Dear colleague,

For an ion of mass $M_1$ scattered by a heavier nucleus of mass $M_2$ initially at rest, the laboratory cross-section is

$$\frac{d\sigma}{d\Omega}=\left(\frac{Z_1Z_2e^2}{4E}\right)^2\left[\frac{1}{\sin^4(\theta/2)}-2\left(\frac{M_1}{M_2}\right)^2+O\!\left(\frac{M_1^4}{M_2^4}\right)\right].$$

Here $E$ is the laboratory kinetic energy of the ion just before the collision, and $\theta$ is its laboratory scattering angle, with $0<\theta\le\pi$. Units are Gaussian; in SI, $e^2$ is replaced by $e^2/(4\pi\varepsilon_0)$. I derive this twice: first from classical orbits and a change of frame, then from quantum transition rates computed in the laboratory frame. Your lithium ions on a tungsten contact supply the numbers.

Throughout, I write

$$C=Z_1Z_2e^2,\quad x=\frac{M_1}{M_2}<1,\quad c=\cos\theta,\quad s=\sin\theta,\quad r=\sqrt{1-x^2s^2},$$

and define the dimensionless function $f$ by

$$\frac{d\sigma}{d\Omega}=\left(\frac{C}{4E}\right)^2 f(\theta,x).$$

The task is to find $f$ through order $x^2$.

## First derivation: classical orbit and change of frame

**The relative orbit.** Let $v$ be the initial speed of the ion. Since the target is at rest, $v$ is also the initial relative speed. The relative coordinate moves like one particle of reduced mass $\mu=M_1M_2/(M_1+M_2)$ under the repulsive force $C/\rho^2$, where $\rho$ is the separation. With impact parameter $b$, the conserved angular momentum is

$$L=\mu vb=\mu\rho^2\dot\varphi .$$

Measure $\varphi$ from the symmetry axis of the orbit, which passes through the point of closest approach. If the centre-of-mass scattering angle is $\Theta$, then $\varphi$ runs from $-(\pi-\Theta)/2$ to $(\pi-\Theta)/2$.

Energy conservation makes the initial and final relative speeds equal. The change of relative momentum therefore has magnitude $2\mu v\sin(\Theta/2)$ and lies along the symmetry axis. It also equals the time integral of the force component along that axis. Using $dt=(\mu\rho^2/L)\,d\varphi$ gives

$$2\mu v\sin\frac{\Theta}{2}=\int\frac{C\cos\varphi}{\rho^2}\,dt=\frac{C}{vb}\int_{-(\pi-\Theta)/2}^{(\pi-\Theta)/2}\cos\varphi\,d\varphi=\frac{2C}{vb}\cos\frac{\Theta}{2}.$$

With the relative energy $E_c=\mu v^2/2$, this becomes

$$b=\frac{C}{2E_c}\cot\frac{\Theta}{2}.$$

Ions arriving through the ring $2\pi b\,|db|$ leave through the solid angle $2\pi\sin\Theta\,d\Theta$. Hence

$$\frac{d\sigma}{d\Omega_c}=\frac{b}{\sin\Theta}\left|\frac{db}{d\Theta}\right|=\left(\frac{C}{4E_c}\right)^2\frac{1}{\sin^4(\Theta/2)} .$$

The relative energy is related to the laboratory energy by

$$E_c=\frac{M_2}{M_1+M_2}E=\frac{E}{1+x},$$

so its replacement by $E$ contributes a factor $(1+x)^2$ to $f$.

**The angles.** The centre of mass moves at speed $V=M_1v/(M_1+M_2)$. In its frame the ion has speed $u=M_2v/(M_1+M_2)$ before and after the collision, so $V/u=x$. The final laboratory velocity is the vector sum of these two velocities. Its component perpendicular to its own direction vanishes, which requires

$$\sin(\Theta-\theta)=x\sin\theta .$$

The component along its own direction is $u[xc+\cos(\Theta-\theta)]$ and must be positive. The two candidates for the cosine are $\pm r$. Because $r^2-x^2c^2=1-x^2>0$, the positive sign is required. Thus one centre-of-mass angle belongs to each laboratory angle:

$$\Theta=\theta+\arcsin(x\sin\theta).$$

**The Jacobian.** Differentiation and the addition theorem give

$$\frac{d\Theta}{d\theta}=1+\frac{xc}{r}=\frac{r+xc}{r},\qquad \sin\Theta=s(r+xc).$$

The ratio of solid angles is therefore

$$\frac{d\Omega_c}{d\Omega}=\frac{\sin\Theta\,d\Theta}{\sin\theta\,d\theta}=\frac{(r+xc)^2}{r}.$$

Collecting the energy factor, the Jacobian and the angular factor,

$$f=(1+x)^2\,\frac{(r+xc)^2}{r}\,\frac{1}{\sin^4(\Theta/2)} .$$

Since $\cos\Theta=cr-xs^2$, we have $2\sin^2(\Theta/2)=1-cr+xs^2$. Multiplying this by $r+c$ and using $1-r^2=x^2s^2$ gives

$$(r+c)(1-cr+xs^2)=s^2(1+x)(r+xc).$$

For $s\ne0$ this simplifies $f$ to

$$f=\frac{4(r+c)^2}{r\,s^4}=\frac{4}{s^4}\left(r+2c+\frac{c^2}{r}\right).$$

The value at $\theta=\pi$ is the limit of this expression.

**The expansion.** Insert

$$r=1-\tfrac12x^2s^2-\tfrac18x^4s^4+\dots,\qquad \frac1r=1+\tfrac12x^2s^2+\tfrac38x^4s^4+\dots$$

The bracket becomes

$$(1+c)^2-\frac{x^2s^2}{2}(1-c^2)-\frac{x^4s^4}{8}(1-3c^2)+\dots$$

In the second term, $1-c^2=s^2$. In the first, $4(1+c)^2/s^4=4/(1-c)^2=1/\sin^4(\theta/2)$. Therefore

$$f=\frac{1}{\sin^4(\theta/2)}-2x^2+\frac{3\cos^2\theta-1}{2}\,x^4+O(x^6).$$

The first two terms are the stated result. The coefficient of $x^2$ is independent of angle because the factor $s^4$ cancels.

The cancellation of $s^4$ is illustrated by plotting $[f-1/\sin^4(\theta/2)]/x^2$, with the closed form of $f$, against $\theta$ at three fixed mass ratios: $x=$ 0.0381 for your lithium ions on tungsten, $x=1/4$ and $x=1/2$. The lithium curve is almost indistinguishable from the constant $-2$. At the larger mass ratios the higher orders become visible, raising the curves above $-2$ towards forward and backward angles and lowering them below it in between.

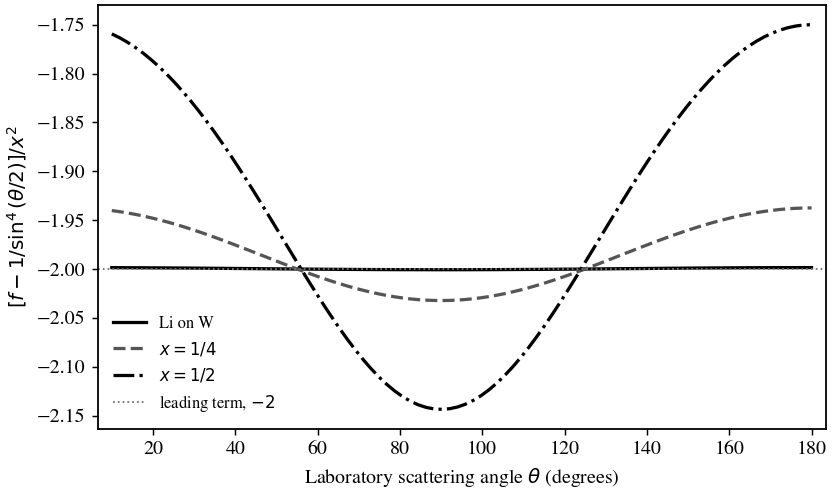

**Why no linear term survives.** To first order in $x$, the relative changes of the three factors are as follows.

| Source | Relative change | Value for your geometry |
|---|---|---|
| Relative energy | $2x$ | 0.0763 |
| Solid angle | $2x\cos\theta$ | −0.0717 |
| Shift from $\theta$ to $\Theta$ | $-2x(1+\cos\theta)$ | −0.00460 |

The last entry follows from $\Theta-\theta\simeq x\sin\theta$ and from the logarithmic derivative $-2\cot(\theta/2)$ of $\sin^{-4}(\theta/2)$. The three changes sum to zero at every angle.

## Second derivation: transition rate in the laboratory

**Initial and final states.** Now treat both particles as plane waves in a box of volume $\mathcal V$. Initially the ion has momentum $\mathbf p$ and the target has momentum zero. Finally the ion has momentum $\mathbf p'$, and momentum conservation gives the target $\mathbf q=\mathbf p-\mathbf p'$.

The Fourier transform of the Coulomb interaction, taken as the limit of a screened interaction with vanishing inverse screening length $\lambda$, is

$$\widetilde U(q)=\lim_{\lambda\to0}\int\frac{Ce^{-\lambda\rho}}{\rho}e^{-i\mathbf q\cdot\boldsymbol\rho/\hbar}\,d^3\rho=\frac{4\pi C\hbar^2}{q^2}.$$

**Strong coupling.** The transition rate contains the squared modulus of the pair's transition matrix element, which first-order perturbation theory replaces by $\widetilde U(q)$. The coupling parameter is $\eta=C/(\hbar v)$, and for your ions it is 53.5. This exceeds one, so the replacement needs a justification other than weak coupling.

The known Coulomb scattering amplitude supplies it. For relative wave number $k=\mu v/\hbar$ and away from the forward direction,

$$f_C=-\frac{\eta}{2k\sin^2(\Theta/2)}\,\frac{\Gamma(1+i\eta)}{\Gamma(1-i\eta)}\,e^{-i\eta\ln\sin^2(\Theta/2)} .$$

The two gamma functions are complex conjugates, so their ratio has modulus one, as does the exponential. The momentum transfer is the same in both frames, with $q=2\hbar k\sin(\Theta/2)$. Hence

$$|f_C|=\frac{2\mu C}{q^2}=\frac{\mu}{2\pi\hbar^2}\,|\widetilde U(q)| .$$

This is the first-order modulus. The squared transition matrix element can therefore be replaced by $|\widetilde U(q)|^2$ at any value of $\eta$. The angle $\Theta$ serves here to identify the modulus; the final states are counted in laboratory momenta.

**Counting the final states.** The incident flux is $p/(M_1\mathcal V)$, the squared matrix element is $|\widetilde U|^2/\mathcal V^2$, and the number of ion states is $\mathcal V\,d^3p'/(2\pi\hbar)^3$. Fermi's golden rule, with the transition matrix in place of the interaction, gives

$$\frac{d\sigma}{d\Omega}=\frac{M_1}{p}\,\frac{2\pi}{\hbar}\int_0^\infty\frac{p'^2\,dp'}{(2\pi\hbar)^3}\,|\widetilde U(q)|^2\,\delta(G),$$

$$G(p')=\frac{p'^2}{2M_1}+\frac{p^2+p'^2-2pp'c}{2M_2}-\frac{p^2}{2M_1}.$$

The second term of $G$ is the recoil energy of the target. Put $p'=\kappa p$. The condition $G=0$ then reads

$$(1+x)\kappa^2-2xc\,\kappa-(1-x)=0 .$$

For $x<1$ the product of its roots is negative, so there is one positive root:

$$\kappa=\frac{xc+r}{1+x}.$$

At this root the derivative needed by the delta function is

$$\frac{dG}{dp'}=\frac{p}{M_1}\left[(1+x)\kappa-xc\right]=\frac{p\,r}{M_1}.$$

The integral therefore yields

$$\frac{d\sigma}{d\Omega}=\frac{M_1^2}{4\pi^2\hbar^4}\,\frac{\kappa^2}{r}\,|\widetilde U(q)|^2 .$$

**Eliminating the final momentum.** Write $q^2=p^2D$ with $D=1+\kappa^2-2\kappa c$. Since $p^2=2M_1E$, insertion of $\widetilde U$ gives

$$\frac{d\sigma}{d\Omega}=\left(\frac{C}{4E}\right)^2\frac{16}{r}\left(\frac{\kappa}{D}\right)^2 .$$

The identity $r^2-x^2c^2=1-x^2$ gives the reciprocal root

$$\frac1\kappa=\frac{r-xc}{1-x}.$$

Consequently,

$$\frac D\kappa=\kappa+\frac1\kappa-2c=\frac{2(r-x^2c)}{1-x^2}-2c=\frac{2(r-c)}{1-x^2},$$

and the cross-section function becomes

$$f=\frac{4(1-x^2)^2}{r(r-c)^2}.$$

This form is regular at $\theta=\pi$, where it equals $(1-x^2)^2$. It depends on $x$ through $x^2$, so odd powers are absent.

**The expansion.** Set $a=1-c=2\sin^2(\theta/2)$, for which $s^2=a(2-a)$. Through order $x^2$,

$$(1-x^2)^2=1-2x^2,\qquad \frac1r=1+\frac{a(2-a)}2x^2,$$

$$\frac1{(r-c)^2}=\frac1{a^2}\left[1+(2-a)x^2\right].$$

The coefficients of $x^2$ add to

$$-2+\frac{a(2-a)}2+(2-a)=-\frac{a^2}{2}.$$

It follows that

$$f=\frac4{a^2}\left(1-\frac{a^2}{2}x^2\right)+O(x^4)=\frac1{\sin^4(\theta/2)}-2x^2+O(x^4),$$

which is again the stated result. The two closed forms of $f$ also agree, because $(r-c)(r+c)=s^2(1-x^2)$.

## Your tungsten contact

Take lithium ions with $Z_1=$ 3 and mass 7.016 amu, at an energy of 3 MeV. For the target, take one tungsten isotope with $Z_2=$ 74 and mass 183.951 amu. The detector is at 160 degrees. The mass ratio is $x=$ 0.0381, and the terms are as follows.

| Quantity | Value |
|---|---|
| $(C/4E)^2$ | 7.10 barn/sr |
| $1/\sin^4(\theta/2)$ | 1.06315 |
| $-2x^2$ | −0.00291 |
| Two-term sum | 1.06024 |
| Closed form $f$ | 1.06024 |
| $d\sigma/d\Omega$ from the two-term sum | 7.524 barn/sr |

Let $\sigma_R$ denote the differential cross-section without the recoil term. The corrected value is $\sigma_R(1-\delta)$, with

$$\delta=2x^2\sin^4\frac\theta2 .$$

For your geometry, $\delta$ is 0.274 percent. At fixed masses it grows with angle up to $\theta=\pi$, because $\sin^4(\theta/2)$ does.

Three consequences bear on your measurement:

- **Areal density.** Suppose the layer is thin enough for all collisions to be assigned the energy $E$. Let the beam meet the layer at normal incidence, and let the detector count every scattered ion that reaches it and be small enough for the cross-section to be constant over its solid angle. The yield is then the product of areal density, number of incident ions, detector solid angle and differential cross-section. Using $\sigma_R$ makes the inferred areal density too small by the fraction $\delta$.
- **Counting statistics.** For Poisson counts, the relative standard deviation after $Y$ counts is $1/\sqrt Y$. It equals $\delta$ at $Y=1/\delta^2$, here 1.34 × 10⁵ counts.
- **Energy calibration.** Since $\sigma_R\propto E^{-2}$, a small energy increase $\Delta E$ lowers it by the fraction $2\Delta E/E$. The recoil correction therefore has the same first-order effect on the calculated yield as $\Delta E=E\delta/2$, here 4.10 keV.

## What each route assumes

**Both routes** assume a nonrelativistic, elastic collision between two distinguishable point charges. The target is free and initially at rest. Electronic screening, nuclear forces and multiple scattering are left out. The condition $M_1<M_2$ gives one final ion momentum at each laboratory angle. The expansion is taken at fixed nonzero $\theta$ as $x\to0$.

**The classical route** further assumes definite trajectories and a uniform distribution of incident ions over the plane perpendicular to the beam. It uses conservation of energy and angular momentum for the relative orbit, followed by the transformation of angles and solid angles. It needs neither a wave function nor a transition rate.

**The quantum route** further assumes plane-wave counting of final states and the golden rule with the transition matrix. It takes the modulus of the Coulomb amplitude from the known solution of the two-body problem, which removes any need for weak coupling. Recoil enters through the target's kinetic energy in the delta function, so this route needs neither an impact parameter nor a solid-angle Jacobian between frames.